# Inverse-square scaling of interference between planar floating gates

## The model

Take an infinite square array of conducting floating gates. Each has length and width $F$ and height $h$. Gaps of width $F$, filled with a dielectric of relative permittivity $k_x$, separate it from its four neighbours. A common control plate at potential $V_G$ lies above the array, behind a layer of relative permittivity $k_1$ and thickness $t_1$. A conducting channel plane at zero potential lies below, behind a layer with $k_2$ and $t_2$.

We assume that each pair of facing surfaces forms an ideal parallel-plate capacitor, and that there are no fringing or diagonal capacitances. Every limit below is a limit of this network.

The **coupling ratio** $\gamma$ is the change in the potential of one gate, the victim, per unit change in the potential of one neighbour. The victim's charge and the potentials of all other conductors are held fixed.

## Dimensional analysis

> **Predict.** If all four lengths are halved, does $\gamma$ change? What if $F$ alone is halved?

With $s_1=k_1/t_1$ and $s_2=k_2/t_2$, the capacitances to the control plate, to the channel and to one neighbour are

$$C_1=\varepsilon_0s_1F^2,\qquad C_2=\varepsilon_0s_2F^2,\qquad C_x=\varepsilon_0k_x\frac{hF}{F}=\varepsilon_0k_xh .$$

The sidewall area and the gap shrink together, so $C_x$ is independent of $F$. The vertical capacitance $C_v=C_1+C_2$ shrinks with the footprint. Their ratio is

$$x=\frac{C_x}{C_v}=\frac{k_xh/F^2}{k_1/t_1+k_2/t_2}.$$

A ratio of capacitances is unchanged when all lengths, or all permittivities, are multiplied by a common factor. The seven parameters therefore leave five independent ratios, and $x$ is one combination of them. Halving every length preserves $x$, while halving $F$ alone quadruples it. The next step shows that $\gamma$ is fixed by $x$.

## The inverse-square law and its saturation

> **Predict.** As $F$ shrinks, $x$ grows without bound. Can $\gamma$ do the same?

A gate at potential $V$, with neighbours at potentials $V_j$, carries the charge

$$Q=C_1(V-V_G)+C_2V+C_x\sum_{j=1}^{4}(V-V_j).$$

Raise one neighbour by $\Delta V_j$ at fixed $Q$. Then $(C_v+4C_x)\Delta V=C_x\Delta V_j$, so

$$\gamma=\frac{x}{1+4x}.$$

Expanding in $x$ and in $1/x$ gives the two regimes:

$$\gamma=x-4x^2+O(x^3)\quad(4x\ll1),\qquad \gamma=\frac14-\frac{1}{16x}+O(x^{-2})\quad(4x\gg1).$$

The first is the **inverse-square law**. At fixed height and fixed dielectrics, and while $4x\ll1$,

$$\boxed{\gamma\simeq\frac{k_xh/F^2}{k_1/t_1+k_2/t_2}\propto F^{-2}}$$

In the second regime the four lateral capacitors dominate. The victim follows the mean of its neighbours' potentials, and each neighbour contributes a quarter.

The asymptotes $\gamma=x$ and $\gamma=1/4$ cross at $x=1/4$, where $\gamma=1/8$. This defines the crossover size

$$F_c=2\sqrt{\frac{k_xh}{s_1+s_2}} .$$

The inverse-square formula exceeds $\gamma$ by the fraction $(x-\gamma)/\gamma=4x=(F_c/F)^2$. Keeping this excess at or below a tolerance $\delta$ requires $F\ge F_c/\sqrt\delta$.

## Each parameter in turn

> **Predict.** A very tall gate drives $\gamma$ to $1/4$. Does a very thick upper dielectric do so too?

Put $b=k_xh/F^2$, so that $\gamma=b/(s_1+s_2+4b)$. When one parameter varies and the others are fixed, this can be rearranged as

$$\gamma=\gamma_\infty\frac{u}{1+u},$$

with the following variables $u$ and ceilings $\gamma_\infty$.

| Varied | $u$ | Crossover, $u=1$ | $\gamma_\infty$ |
|---|---|---|---|
| $F$ | $(F_c/F)^2$ | $F_c$ | $1/4$ |
| $h$ | $h/h_c$ | $h_c=(s_1+s_2)F^2/(4k_x)$ | $1/4$ |
| $k_x$ | $k_x/k_{xc}$ | $k_{xc}=(s_1+s_2)F^2/(4h)$ | $1/4$ |
| $t_1$ | $t_1/t_{1c}$ | $t_{1c}=k_1/(s_2+4b)$ | $b/(s_2+4b)$ |
| $k_1$ | $k_{1c}/k_1$ | $k_{1c}=t_1(s_2+4b)$ | $b/(s_2+4b)$ |

Exchanging the indices 1 and 2 gives the rows for the lower layer. In each row the two regimes, with their leading corrections, are

$$\gamma\simeq\gamma_\infty u(1-u)\quad(u\ll1),\qquad \gamma\simeq\gamma_\infty\left(1-\frac1u\right)\quad(u\gg1).$$

A thin upper layer thus makes $\gamma$ proportional to $t_1$. A thick one leaves it below $1/4$, because $C_2$ still ties the victim to the channel.

Define the local exponent of a parameter $y$ as $\sigma_y=\partial\ln\gamma/\partial\ln y$. Since $\partial\ln\gamma/\partial\ln u=1/(1+u)$,

$$\sigma_F=-\frac{2}{1+4x},\qquad \sigma_h=\frac{1}{1+4x},\qquad \sigma_{t_i}=\frac{s_i}{s_1+s_2+4b}.$$

The four length exponents sum to zero, as invariance under a common scaling requires. The exponent $\sigma_F$ runs from $-2$ for large cells through $-1$ at $F_c$ to zero for small cells.

## From potentials to thresholds

> **Predict.** Now let every gate float, and add charge to one of them. Does the inverse-square law survive? Does the ceiling of $1/4$?

Define a cell's threshold $V_T$ as the value of $V_G$ at which its floating gate reaches a prescribed potential, with all stored charges fixed. Add $\Delta Q$ to cell 0 and write the potential changes at fixed $V_G$ as $\Delta V_j=g_j\Delta Q/C_v$. The charge equation becomes

$$(1+4x)g_j-x\sum_{l\text{ next to }j}g_l=\delta_{j0},$$

with $g_j$ vanishing far from cell 0. A change in $V_G$ moves all gates equally, by $C_1/C_v$ times that change, so $\Delta V_{T,j}=-g_j\Delta Q/C_1$. The threshold shift of a nearest neighbour, cell 1, per unit shift of cell 0 is therefore $R=g_1/g_0$.

Fourier transformation over the lattice gives $g_0=W/(1+4x)$, where

$$W=\frac{1}{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{dp\,dq}{1-2\gamma(\cos p+\cos q)} .$$

Expand in $\gamma$ and use $\cos p+\cos q=2\cos\frac{p+q}{2}\cos\frac{p-q}{2}$. Odd powers average to zero, and the even ones give

$$W=\sum_{n=0}^\infty\binom{2n}{n}^2\gamma^{2n}=\frac2\pi K(m),\qquad m=16\gamma^2 .$$

Here $K(m)=\int_0^{\pi/2}(1-m\sin^2\theta)^{-1/2}d\theta$ is the complete elliptic integral. The equation for cell 0 reads $(1+4x)g_0-4xg_1=1$, so

$$R=\frac{1-1/W}{4\gamma}.$$

For small $x$, the series $W=1+4\gamma^2+36\gamma^4+\dots$ yields

$$R=\gamma+5\gamma^3+O(\gamma^5).$$

The threshold ratio thus shares both the inverse-square law and its first correction, $-4x^2$.

For large $x$, we have $1-m\simeq1/(2x)$, and the limit $K\simeq\frac12\ln[16/(1-m)]$ gives

$$R\simeq1-\frac{\pi}{\ln(32x)} .$$

The ceiling rises to 1, because the victim's other neighbours now move with it. The approach is logarithmic: solving the full expression for $R=1/2$ gives $x=$ 14.1.

## Shrinking to 45 nm at unchanged height

Assume a model cell with $h=$ 60 nm, $k_x=$ 4, $k_1=$ 6, $t_1=$ 15 nm, $k_2=$ 4 and $t_2=$ 8 nm. The following numbers belong to this model. Its crossover size is $F_c=$ 32.7 nm.

> **Predict.** From 90 nm to 45 nm, does the interference quadruple?

| $F$ (nm) | $x$ | $\gamma$ | $R$ | $\sigma_F$ |
|---|---|---|---|---|
| 90 | 0.0329 | 0.0291 | 0.0292 | −1.77 |
| 45 | 0.132 | 0.0863 | 0.0897 | −1.31 |
| 22.5 | 0.527 | 0.170 | 0.203 | −0.644 |

In that step $x$ quadruples, but $\gamma$ grows by a factor of 2.96 and $R$ by 3.07. At 45 nm the inverse-square formula exceeds $\gamma$ by 53%. An excess of at most 10% would require $F\ge$ 103 nm.

Both $\gamma$ and $R$ bend away from the straight line of the inverse-square formula well before $F$ falls to $F_c=$ 32.7 nm. The logarithmic plot shows all three against $F$, with $h=$ 60 nm and with the permittivities and layer thicknesses of the model cell held fixed. Below $F_c$ the two ratios separate, as $\gamma$ levels off towards $1/4$ while $R$ climbs past it.

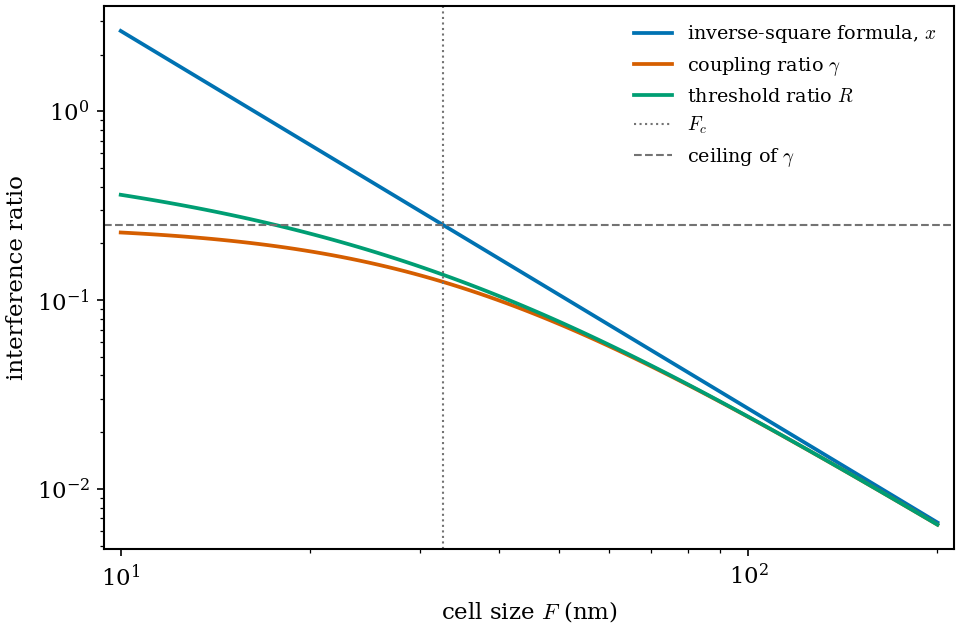

Raising one cell's threshold by 3 V shifts each nearest neighbour by 87.6 mV in the 90 nm array and by 269 mV in the 45 nm array.

At 45 nm the other crossovers are $h_c=$ 114 nm, $k_{xc}=$ 7.59, $t_{1c}=$ 6.16 nm and $t_{2c}=$ 4.58 nm. The height lies below its crossover, and both thicknesses lie above theirs. The exponents are $\sigma_h=$ 0.655, $\sigma_{t_1}=$ 0.291 and $\sigma_{t_2}=$ 0.364. Since $\sigma_h=\sigma_{t_1}+\sigma_{t_2}$, a small fractional cut in height lowers $\gamma$ as much as the same cut in both planar layers together.

> **Predict.** What height restores the interference of the 90 nm array?

Both $\gamma$ and $R$ are functions of $x$, so with unchanged dielectrics $h/F^2$ must be preserved. The height must fall to a quarter, 15 nm. If $t_1$ and $t_2$ are halved along with $F$, a height of 30 nm suffices, because the cell is then geometrically similar to the original.